\section*{Standing waves in a dyed i-line resist on aluminium: problem and solution key}

\subsection*{Problem}

A dyed i-line resist of thickness $d=$ 1000 nm lies on aluminium and is exposed at normal incidence with monochromatic light of vacuum wavelength $\lambda=$ 365 nm. The resist is modelled as a uniform medium with intensity absorption coefficient $\alpha>0$, which stays constant during the exposure. The amplitude reflectance of the aluminium, seen from inside the resist, is $r=|r|e^{i\varphi}$ with $0<|r|<1$. Height $h$ is measured upwards from the aluminium surface.

Two films are used. They share $d$, $\alpha$ and $r$, but film B has a bare top surface and film C carries a transparent top coat. At each listed height the upper and lower envelopes $I_+$ and $I_-$ of the standing-wave intensity give the local visibility
\begin{equation}
V=\frac{I_+-I_-}{I_++I_-}.
\end{equation}
The readings below were made up for this exercise and rounded to three decimals. Their errors are independent, with standard error $\sigma_V=$ 0.005, rounding included.

\begin{center}
\begin{tabular}{cccc}
Reading & Film & $h$ (nm) & $V$ \\ \hline
1 & B & 150 & 0.974 \\
2 & C & 350 & 0.903 \\
3 & B & 550 & 0.818 \\
4 & C & 750 & 0.709 \\
5 & B & 950 & 0.611
\end{tabular}
\end{center}

\begin{itemize}
\item[(a)] Derive $V(h)$ and show that the two films may be analysed together. (5 marks)
\item[(b)] Infer $\alpha$, $|r|$ and the extinction coefficient $\kappa$ of the resist. (5 marks)
\item[(c)] Derive the standard errors of the inferred parameters and their correlation. (4 marks)
\item[(d)] Predict the visibility just below the top surface, with its standard error. (2 marks)
\item[(e)] Find the effect of a common height offset of 5 nm, and that of a common loss of 1\% of the visibility. (4 marks)
\end{itemize}

\subsection*{Solution}

\paragraph{(a) The visibility law.}
With the time factor $e^{-i\omega t}$, the complex wavenumber in the resist is
\begin{equation}
k=\beta+\frac{i\alpha}{2},\qquad \beta=\frac{2\pi n}{\lambda},\qquad \alpha=\frac{4\pi\kappa}{\lambda},
\end{equation}
where $n+i\kappa$ is the refractive index. The field is the sum of a downward wave and its reflection from the aluminium:
\begin{equation}
E(h)=A\left(e^{-ikh}+r\,e^{ikh}\right).
\end{equation}
Let $r_t$ be the amplitude reflectance of the top boundary seen from inside the resist, and $\tau$ the amplitude that the incident light transmits into the resist at $h=d$. The downward wave at $h=d$ consists of this transmitted part and the upward wave reflected there:
\begin{equation}
Ae^{-ikd}=\tau+r_t\,r\,A\,e^{ikd}
\quad\Longrightarrow\quad
A=\frac{\tau e^{ikd}}{1-r_t\,r\,e^{2ikd}}.
\end{equation}
This sum includes all round trips in the film. The top boundary enters through $A$, which does not depend on $h$.

With $I=|E|^2$,
\begin{equation}
I(h)=|A|^2\left[e^{\alpha h}+|r|^2e^{-\alpha h}+2|r|\cos(2\beta h+\varphi)\right].
\end{equation}
The envelopes at a given $h$ follow when the cosine is replaced by $+1$ and $-1$. The factor $|A|^2$ cancels from their visibility:
\begin{equation}
V=\frac{2|r|}{e^{\alpha h}+|r|^2e^{-\alpha h}}
=\frac{2}{e^{\alpha h}/|r|+|r|e^{-\alpha h}}.
\end{equation}
Now put $L=\ln(1/|r|)$ and $u=\alpha h+L$. The denominator becomes $e^{u}+e^{-u}$, so that
\begin{equation}
V(h)=\operatorname{sech}\left(\alpha h+\ln\frac{1}{|r|}\right).
\end{equation}
Neither $r_t$ nor $\tau$ appears. Films B and C therefore share one curve, and their readings can be pooled.

\paragraph{(b) Inference of the parameters.}
Since $\alpha>0$, $h\ge0$ and $|r|<1$, the argument $u$ is positive. This selects the positive branch of the inverse:
\begin{equation}
u=\operatorname{arcosh}\frac1V=\ln\frac{1+\sqrt{1-V^2}}{V}=\alpha h+L.
\end{equation}
The transformed readings thus lie on a straight line with slope $\alpha$ and intercept $L$, apart from errors. Differentiation gives
\begin{equation}
\frac{du}{dV}=-\frac{1}{V\sqrt{1-V^2}},\qquad
\sigma_{u}=\frac{\sigma_V}{V\sqrt{1-V^2}}
\end{equation}
to first order in the error. The product $V\sqrt{1-V^2}$ has its maximum $1/2$ at $V=1/\sqrt2$, so $\sigma_u$ is at least $2\sigma_V$.

\begin{center}
\begin{tabular}{cccc}
Reading & $h$ (nm) & $u$ & $\sigma_u$ \\ \hline
1 & 150 & 0.2305 & 0.0227 \\
2 & 350 & 0.4595 & 0.0129 \\
3 & 550 & 0.6553 & 0.0106 \\
4 & 750 & 0.8776 & 0.0100 \\
5 & 950 & 1.0758 & 0.0103
\end{tabular}
\end{center}

The unequal errors call for weights $w_i=1/\sigma_{u,i}^2$. The quantity to be minimised is
\begin{equation}
\chi^2=\sum_i w_i\,(u_i-\alpha h_i-L)^2 .
\end{equation}
Define
\begin{equation}
S_m=\sum_i w_ih_i^m,\qquad T_m=\sum_i w_ih_i^m u_i,\qquad \Delta=S_0S_2-S_1^2 .
\end{equation}
Setting the derivatives with respect to $L$ and $\alpha$ to zero gives
\begin{equation}
S_0L+S_1\alpha=T_0,\qquad S_1L+S_2\alpha=T_1,
\end{equation}
and hence
\begin{equation}
\alpha=\frac{S_0T_1-S_1T_0}{\Delta},\qquad
L=\frac{S_2T_0-S_1T_1}{\Delta}.
\end{equation}
The data yield
\begin{itemize}
\item $\alpha=$ 1.046 $\mu\mathrm{m}^{-1}$;
\item $L=$ 0.0860, so $|r|=e^{-L}=$ 0.918;
\item $\kappa=\alpha\lambda/(4\pi)=$ 0.0304.
\end{itemize}
The corresponding intensity reflectance of the aluminium under this resist is $|r|^2=$ 0.842. At the minimum $\chi^2=$ 1.6. Five readings and two fitted parameters leave 3 degrees of freedom, so $\chi^2$ per degree of freedom is below 1, and the scatter gives no sign of errors larger than those stated.

The transformed readings of both films lie close to a single straight line, which meets $h=0$ at the intercept $L$. Plotted are the five values of $u$ against $h$, with the weighted fit $\alpha h+L$ for $\alpha=$ 1.046 $\mu\mathrm{m}^{-1}$ and $L=$ 0.0860.

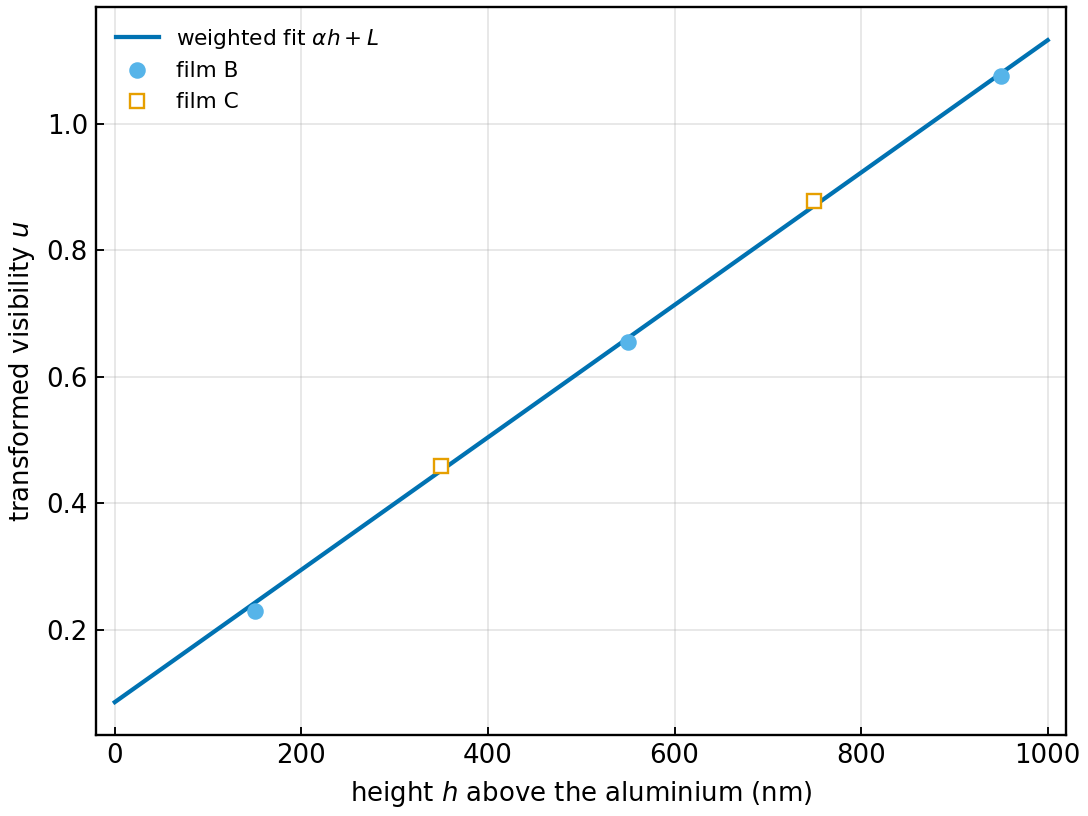

\paragraph{(c) Propagation of the random errors.}
At fixed weights the estimates are linear in the $u_i$:
\begin{equation}
\frac{\partial\alpha}{\partial u_i}=\frac{w_i(S_0h_i-S_1)}{\Delta},\qquad
\frac{\partial L}{\partial u_i}=\frac{w_i(S_2-S_1h_i)}{\Delta}.
\end{equation}
The weights also vary with the readings. Such a variation enters the normal equations multiplied by a residual, which is itself of first order in the errors. Its effect is therefore of second order and is dropped.

The errors of the $u_i$ are independent with variances $1/w_i$. For the slope this gives
\begin{equation}
\sigma_\alpha^2=\frac{1}{\Delta^2}\sum_i w_i(S_0h_i-S_1)^2
=\frac{S_0^2S_2-S_0S_1^2}{\Delta^2}=\frac{S_0}{\Delta}.
\end{equation}
The same expansion for the other two sums gives
\begin{equation}
\sigma_L^2=\frac{S_2}{\Delta},\qquad
\operatorname{cov}(\alpha,L)=-\frac{S_1}{\Delta}.
\end{equation}
From $|r|=e^{-L}$ and $\kappa\propto\alpha$ it follows that
\begin{equation}
\sigma_{|r|}=|r|\,\sigma_L,\qquad \sigma_\kappa=\kappa\,\frac{\sigma_\alpha}{\alpha}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error \\ \hline
$\alpha$ ($\mu\mathrm{m}^{-1}$) & 1.046 & 0.022 \\
$|r|$ & 0.918 & 0.014 \\
$\kappa$ & 0.0304 & 0.0006
\end{tabular}
\end{center}

The correlation coefficient of $\alpha$ and $L$ is $-S_1/\sqrt{S_0S_2}=$ -0.94. It is negative because all heights are positive: a steeper line through the same readings meets $h=0$ at a lower intercept. Since $|r|$ falls as $L$ rises, the errors of $\alpha$ and $|r|$ are positively correlated.

\paragraph{(d) Visibility below the top surface.}
At $h=d$ the fitted argument is $u_d=\alpha d+L=$ 1.132. Its variance must contain the covariance:
\begin{equation}
\sigma_{u_d}^2=d^2\sigma_\alpha^2+\sigma_L^2+2d\operatorname{cov}(\alpha,L)
=\frac{d^2S_0-2dS_1+S_2}{\Delta}.
\end{equation}
This gives $\sigma_{u_d}=$ 0.0093. Omission of the covariance would give 0.0269, more than twice as much. Conversion back to visibility uses the derivative from part (b):
\begin{equation}
V_d=\operatorname{sech}u_d,\qquad
\sigma_{V_d}=V_d\sqrt{1-V_d^2}\;\sigma_{u_d}.
\end{equation}
The prediction is $V_d=$ 0.584 with standard error 0.004. It holds for both films, by part (a).

\paragraph{(e) Common errors of height and visibility.}
Suppose first that every recorded height is $h'=h+\delta$. Then
\begin{equation}
u=\alpha h+L=\alpha h'+(L-\alpha\delta).
\end{equation}
The slope is unchanged, and the fit returns the intercept $L-\alpha\delta$. The inferred $|r|$ is too large by the factor $e^{\alpha\delta}$. For $\delta=$ 5 nm the shift $\alpha\delta$ is 0.0052, which is smaller than $\sigma_L=$ 0.0153.

Suppose next that every recorded visibility is $(1-\varepsilon)V$. Because $\sqrt{1-V^2}=\tanh u$, the transformed reading shifts to first order by
\begin{equation}
\delta u=-\frac{1}{V\sqrt{1-V^2}}\,(-\varepsilon V)=\varepsilon\coth u .
\end{equation}
The shift is largest near the aluminium, where $u$ is smallest. It raises the low end of the line more than the high end. With
\begin{equation}
M_m=\sum_i w_ih_i^m\coth u_i ,
\end{equation}
linearity of the estimates gives
\begin{equation}
\delta\alpha=\varepsilon\,\frac{S_0M_1-S_1M_0}{\Delta},\qquad
\delta L=\varepsilon\,\frac{S_2M_0-S_1M_1}{\Delta}.
\end{equation}
For $\varepsilon=$ 1\% these are $\delta\alpha=$ -0.026 $\mu\mathrm{m}^{-1}$ and $\delta L=$ 0.035. The first exceeds $\sigma_\alpha$ in magnitude, and the second is more than twice $\sigma_L$. A loss of visibility thus makes the resist appear less absorbing and the aluminium less reflecting than they are in the model.

If this loss is established independently, the shifts are subtracted from the fitted values. The corrected parameters are $\alpha-\delta\alpha=$ 1.072 $\mu\mathrm{m}^{-1}$ and $|r|=e^{-(L-\delta L)}=$ 0.950.